**Examiner:** The map below belongs to a model of no particular material: one electron and three orbitals. Orbitals $a$ and $b$ form the correlated shell; $L$ is a ligand orbital. Hopping connects only $a$ and $L$. What does $U$ do here?

**Student:** It adds an energy $\frac{U}{2}w(1-w)$, where $w$ is the share of the electron in the shell. Fractional occupation is penalised. State B, with the electron entirely in $b$, lies along the top at $w=1$ and pays nothing. State A divides the electron between $a$ and $L$, so it pays.

**Examiner:** Follow the top line from the left. What happens where it changes from dashed to solid?

**Student:** At about $U=1.3$ eV, B turns from a saddle into a local minimum. Its own energy doesn't depend on $U$, so its neighbours must have risen.

**Examiner:** Test that. The orbital energies are 0.2 eV for $a$, $-0.6$ eV for $b$ and 0 for $L$. The hopping strength is 1.0 eV.

**Student:** I start in $b$ and add small amplitudes $\alpha$ on $a$ and $\beta$ on $L$. Without $U$, the energy changes, in eV, by

$$0.8\alpha^2+0.6\beta^2-2\alpha\beta .$$

The best choice is $\alpha=\beta/0.8$, which leaves $0.6\beta^2-1.25\beta^2=-0.65\beta^2$. The share moved to the ligand is $z=1-w=\beta^2$, so leaving B gains $0.65z$. The penalty costs $\frac{U}{2}z$ for small $z$. They balance at $U=1.3$ eV, where the line changes.

**Examiner:** So B becomes stable because its way out becomes expensive. Now look below the top line.

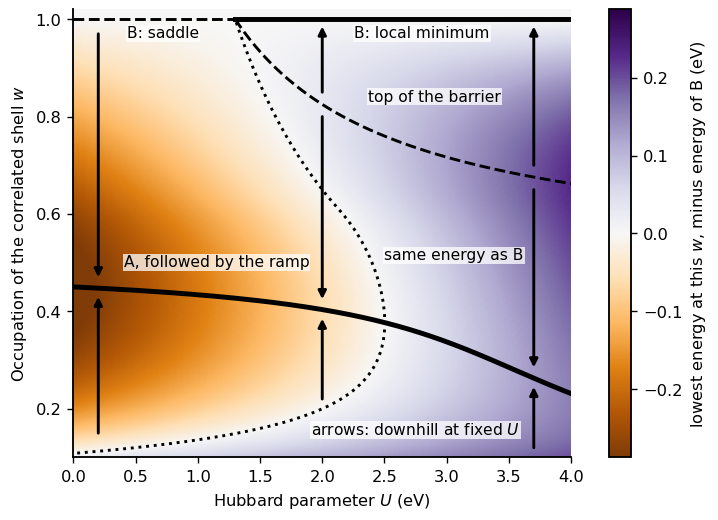

**Examiner:** Two curves leave the corner where B becomes stable: the dashed barrier top and the dotted line of states level with B. At $U=2$ eV, compare their distances from the top line.

**Student:** The dotted curve is about twice as far down. That fits a parabola. With the full penalty, the energy relative to B is

$$\left(\frac{U}{2}-0.65\right)z-\frac{U}{2}z^2 .$$

It is zero at B, rises, and returns to zero at the dotted curve. The maximum lies halfway between.

**Examiner:** Good. That form holds until $b$ has been emptied, near $w=0.61$. Staying at $U=2$ eV, which state is lower, A or B?

**Student:** The lower solid line is A, and it runs through orange there. Orange means below B, so A is lower. B is stable against small changes without being the ground state.

**Examiner:** Where does A lose that position?

**Student:** At the rightmost tip of the dotted curve. To its left, the curve encloses occupations that offer something lower than B. As $U$ grows, that range shrinks. The last occupation to survive must be the lowest one, which is why the tip sits on A's line.

**Examiner:** Read the value of $U$ under that tip and keep it in mind. Now suppose I raise $U$ in small steps, starting each calculation from the previous solution. I begin in A at $U=0$. What happens when I pass your value?

**Student:** The calculation moves over to B, because B is now lower.

**Examiner:** Put your finger on A's line at $U=3.7$ eV and move it up slightly. Which way does the arrow send you?

**Student:** Back down to A. And the arrow underneath sends me up to A. So A is still a minimum, and I was wrong: the calculation stays there. To reach B it would first have to go uphill to the dashed curve. Equal energies mark a change of ranking, but they don't open a path.

**Examiner:** The map shows only the lowest energy at each $w$. Could the electron avoid the barrier by mixing the orbitals in some other way?

**Student:** No. Any continuous path from A to B must pass through every occupation in between, including the one on the dashed curve. No state with that occupation lies below the energy shown by the colour. Another mixture can only make the crossing equally high or higher.

**Examiner:** Estimate the climb at the right-hand edge.

**Student:** From the colour bar, A is roughly 0.15 eV above B, and the barrier top is a little over 0.2 eV above B. So leaving A costs somewhat less than 0.1 eV. Leaving B costs the full height, more than twice as much.

**Examiner:** Last question. The corner on the top line lies to the left of the dotted tip. Could another choice of orbital energies in this model reverse that order, so that B became the ground state while still a saddle?

**Student:** No. A saddle has lower states right beside it. You can see them left of the corner, where the colour just below the top line is pale orange. A ground state can have nothing below it anywhere in its column. So B must first close off the nearby way down, and only then can it win against the distant state A.